Dear Marta,

In an Al wedge bond modelled as two metal surfaces that stretch beneath rigid oxide skins, the clean metal-to-metal fraction follows from the strain and from the way the two crack patterns line up. Let a patch of interface have area $A_0$ at first touch and area $A$ after bonding. The areal strain is
\begin{equation}
e=\frac{A-A_0}{A_0},\qquad A=(1+e)A_0 .
\label{strain}
\end{equation}
The fraction $f$ of the \emph{final} area $A$ on which metal faces metal is
\begin{equation}
f_{\rm tog}=\frac{e}{1+e},\qquad
f_{\rm ind}=\left(\frac{e}{1+e}\right)^{2},
\label{result}
\end{equation}
for oxides that crack together and for oxides that crack independently. The second expression is a mean over the unrelated positions of the two crack patterns.

\section*{The shared model}

Both derivations use these premises.
\begin{itemize}
\item The wire surface and the pad surface are each fully covered by oxide at the start, and both stretch by the same $e$.
\item The oxide breaks but does not stretch. Its fragments keep their total area, lie flat on their own surface, and neither pile up nor leave the interface.
\item Metal exposed in a crack stays free of new oxide.
\item Metal fills the cracks, so that a location counts as metal-to-metal contact when neither surface carries oxide there.
\end{itemize}

\section*{First derivation: area balance and a registry average}

This route looks at the final state. On either surface, oxide of total area $A_0$ now lies on a surface of area $A$. The bare fraction of that one surface is therefore
\begin{equation}
m=\frac{A-A_0}{A}=\frac{eA_0}{(1+e)A_0}=\frac{e}{1+e}.
\label{bare}
\end{equation}

To compare the two surfaces, define $\chi_1(\mathbf r)$ as 1 where the wire is bare at position $\mathbf r$ and 0 where it carries oxide. Define $\chi_2(\mathbf r)$ in the same way for the pad. Each function has the mean $m$ over the patch. Their product is 1 where both surfaces are bare and 0 elsewhere, so the contact fraction is
\begin{equation}
f=\frac1A\int_A \chi_1(\mathbf r)\,\chi_2(\mathbf r)\,d^2r .
\label{overlap}
\end{equation}

\emph{Oxides that crack together.} Every crack in one skin lies opposite an equal crack in the other, so $\chi_1=\chi_2$. Since $\chi_1$ takes the values 0 and 1, $\chi_1^2=\chi_1$, and
\begin{equation}
f_{\rm tog}=\frac1A\int_A\chi_1(\mathbf r)\,d^2r=m=\frac{e}{1+e}.
\end{equation}

\emph{Oxides that crack independently.} Take the patch as a rectangle and continue both patterns periodically beyond it. Independence is expressed by a relative shift $\mathbf u$ of the two patterns that is equally likely to take any value in the rectangle. For one shift,
\begin{equation}
f(\mathbf u)=\frac1A\int_A\chi_1(\mathbf r)\,\chi_2(\mathbf r+\mathbf u)\,d^2r .
\end{equation}
Average over $\mathbf u$ and exchange the order of the two integrals:
\begin{equation}
\langle f\rangle=\frac1{A^2}\int_A\chi_1(\mathbf r)
\left[\int_A\chi_2(\mathbf r+\mathbf u)\,d^2u\right]d^2r .
\label{fubini}
\end{equation}
As $\mathbf u$ runs over one full period, $\mathbf r+\mathbf u$ also runs over one full period, whatever the value of $\mathbf r$. The bracket is therefore the constant $mA$. The remaining integral of $\chi_1$ is also $mA$, and
\begin{equation}
f_{\rm ind}=\langle f\rangle=m^2=\left(\frac{e}{1+e}\right)^2 .
\end{equation}
The shapes of the cracks have dropped out.

\section*{Second derivation: following the oxide as it uncovers}

This route follows the history of the stretch. Let the stretch be uniform and equal in all in-plane directions, and let it grow in small steps. At each stage, draw the interface on a map of fixed size by dividing all lengths by $\sqrt{1+e}$. Let the oxide consist of convex fragments that do not rotate, each with one interior point that is carried along by the mean stretch.

On the map such a fragment shrinks towards its carried point. Because it is convex, its new outline lies within the old one, so a map location that has become bare stays bare. If a fragment breaks again into convex pieces, the pieces first cover the same area and then shrink towards their own carried points.

A fragment of true area $a$ has map area $a/(1+e)$. When the strain grows by $de$, the fraction of this map area that is uncovered is
\begin{equation}
-\frac{d\left[a/(1+e)\right]}{a/(1+e)}=\frac{de}{1+e}=ds,\qquad s=\ln(1+e).
\label{rate}
\end{equation}
Every fragment loses the same fraction $ds$, whatever its size.

Now sort the map locations by what lies on the two sides. Let $q$ be the fraction with oxide on both sides, $b_1$ the fraction where the wire alone is bare, $b_2$ the fraction where the pad alone is bare, and $f$ the fraction with both bare. At the start $q=1$ and the other three are zero.

Consider the locations with oxide on both sides. In a step $ds$, let a fraction $c\,ds$ of them become bare on both sides at once, with $0\le c\le1$ constant. Let a further fraction $(1-c)\,ds$ become bare on the wire side alone, and an equal fraction on the pad side alone. Each skin then loses $c\,ds+(1-c)\,ds=ds$ there. By equation (\ref{rate}) each skin loses $ds$ of its whole area, so the part of it that faces bare metal also loses $ds$. Counting gains and losses gives
\begin{equation}
\frac{dq}{ds}=-(2-c)\,q,\qquad
\frac{db_{1,2}}{ds}=(1-c)\,q-b_{1,2},\qquad
\frac{df}{ds}=c\,q+b_1+b_2 .
\label{rates}
\end{equation}
The right-hand sides, with both $b$ equations included, add up to zero, so the four fractions keep the sum 1.

The first equation gives
\begin{equation}
q=\exp[-(2-c)s].
\end{equation}
Insert this in the equation for $b_{1,2}$ and multiply by $\exp(s)$:
\begin{equation}
\frac{d}{ds}\left[b_{1,2}\exp(s)\right]=(1-c)\exp[-(1-c)s].
\end{equation}
Integration from $s=0$, where $b_{1,2}=0$, yields
\begin{equation}
b_{1,2}=\exp(-s)-\exp[-(2-c)s].
\end{equation}
The contact fraction is what remains, $f=1-q-b_1-b_2$. With $\exp(s)=1+e$,
\begin{equation}
f_c=1-\frac{2}{1+e}+\frac{1}{(1+e)^{2-c}} .
\label{general}
\end{equation}

\emph{Oxides that crack together.} Both sides are uncovered at the same locations, so $c=1$ and
\begin{equation}
f_{\rm tog}=1-\frac{1}{1+e}=\frac{e}{1+e}.
\end{equation}

\emph{Oxides that crack independently.} Within a step, the chance of uncovering one side does not depend on the other side. Both sides then open at once on a fraction $(ds)^2$, which contributes nothing to a first-order rate. Hence $c=0$ and
\begin{equation}
f_{\rm ind}=1-\frac{2}{1+e}+\frac{1}{(1+e)^2}
=\left(1-\frac1{1+e}\right)^2=\left(\frac{e}{1+e}\right)^2 .
\end{equation}

Equation (\ref{general}) also covers partly shared cracking. Its slope at $e=0$ is $c$, so shared openings set the first-order growth of the contact. Without them the growth starts as $e^2$.

Solving the rate equations (\ref{rates}) at constant $c$ gives the contact fraction $f_c$ of equation (\ref{general}), plotted here against the areal strain $e$ for $c=1$, for an assumed intermediate value $c=$ 0.5 and for $c=0$. The two curves with shared openings rise from the origin with a finite slope, whereas the independent one starts flat. At every nonzero strain shown, a larger shared fraction gives more metal contact.

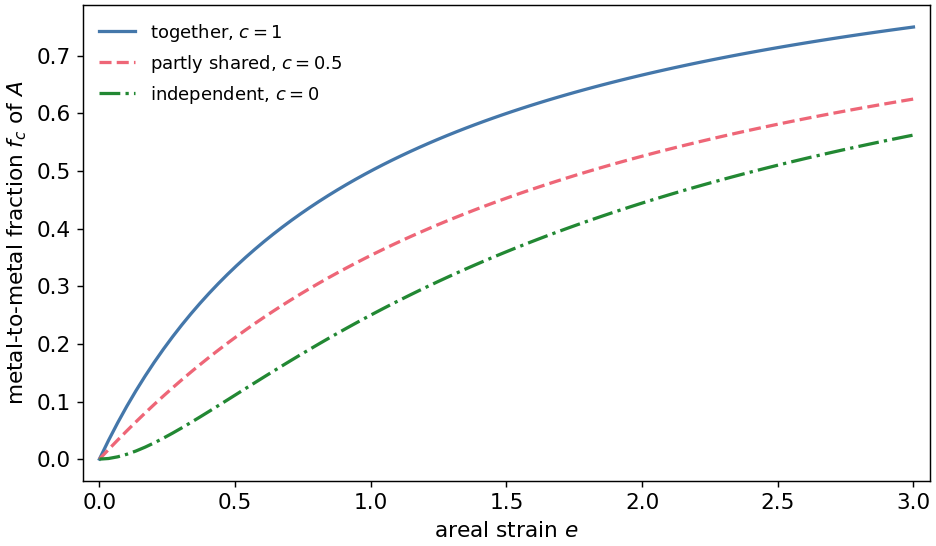

\section*{What each route assumes}

The first route needs the final areas and a rule for the registry of the two patterns. It does not ask in which order the cracks formed, whether the fragments are convex, or whether the stretch is equal in all directions. Its independence is a uniformly distributed relative shift, and its $f_{\rm ind}$ is an average over that shift.

The second route needs a history: a uniform, equal-sided stretch, convex fragments without rotation, and a constant $c$. Its independence is a statement about rates, namely that one skin uncovers without regard to what lies opposite. In return it connects the two limits through equation (\ref{general}).

Some assumption about alignment is necessary. The areas alone fix the sum of the four fractions and the oxide fraction $1-m$ of each surface, which gives $f=2m-1+q$. Since $q$ lies between 0 and $1-m$,
\begin{equation}
\max(0,\,2m-1)\le f\le m .
\label{bounds}
\end{equation}
Cracking together thus reaches the upper bound: at a given $e$, no other alignment gives more metal contact. For $e\le1$ the lower bound is zero, which means that every crack can face oxide.

The first route extends directly to a wire and a pad that stretch by different amounts $e_1$ and $e_2$, each measured from the area that the surface had before it was stretched to the common final area $A$. The two integrals in equation (\ref{fubini}) then give the two separate bare fractions, and
\begin{equation}
\langle f\rangle=\frac{e_1}{1+e_1}\,\frac{e_2}{1+e_2}.
\label{unequal}
\end{equation}
If the pad does not stretch, $e_2=0$ and the contact fraction is zero for any wire strain. In this model the pad oxide must break as well.

\section*{Numbers for a model bond}

Suppose that marks on both surfaces move apart by a factor of 1.3 in each in-plane direction. The areal strain is the square of this factor minus one, $e=$ 0.690. The bare fraction of each surface is $m=$ 0.408. For the intermediate case I take an assumed shared fraction $c=$ 0.5.

\begin{center}
\begin{tabular}{lc}
Cracking & Metal-to-metal fraction of $A$\\
\hline
together, $c=1$ & 0.408\\
partly shared, $c=$ 0.5 & 0.272\\
independent, $c=0$ & 0.167
\end{tabular}
\end{center}

If you divide the metal contact area by the original area $A_0$ instead of $A$, each entry is multiplied by $1+e$. The first becomes $e=$ 0.690 and the last becomes $e^2/(1+e)=$ 0.282. The choice of reference area must therefore be stated with the fraction.

To plan for a wanted fraction $f$, invert equation (\ref{result}):
\begin{equation}
e_{\rm tog}=\frac{f}{1-f},\qquad
e_{\rm ind}=\frac{\sqrt f}{1-\sqrt f}.
\label{inverse}
\end{equation}
For $f=$ 0.5 the required areal strains are 1 and 2.41. In terms of mark spacing, these are stretch factors of 1.41 and 1.85.

The independent value is a mean, so one small patch can differ from it. For an estimate of the scatter, let the same $e$ come from a stretch along one direction, with both oxides broken into equal parallel strips of period $p$. The gaps have width $mp$. For a relative shift $vp$ with $-1/2\le v\le1/2$ and for $m\le1/2$, the contact fraction is
\begin{equation}
f(v)=\max(0,\,m-|v|).
\end{equation}
Its mean and mean square over $v$ are
\begin{equation}
\langle f\rangle=2\int_0^m(m-v)\,dv=m^2,\qquad
\langle f^2\rangle=2\int_0^m(m-v)^2\,dv=\frac{2m^3}{3}.
\end{equation}
The mean repeats $f_{\rm ind}$. If the bond consists of $N$ equal patches, each a whole number of periods long and with its own independent shift, the variance of the bond average is the patch variance divided by $N$. The relative standard deviation is then
\begin{equation}
\frac{\sigma}{\langle f\rangle}
=\frac{1}{m^2}\sqrt{\frac{1}{N}\left(\frac{2m^3}{3}-m^4\right)}
=\sqrt{\frac1N\left(\frac{2}{3m}-1\right)} .
\label{scatter}
\end{equation}
With the strain above, a single patch has a relative scatter of 0.796, and an assumed number of 100 patches lowers it to 0.0796. A comparison with $f_{\rm ind}$ should therefore average over many independently cracked patches.

Yours,\\
Henrik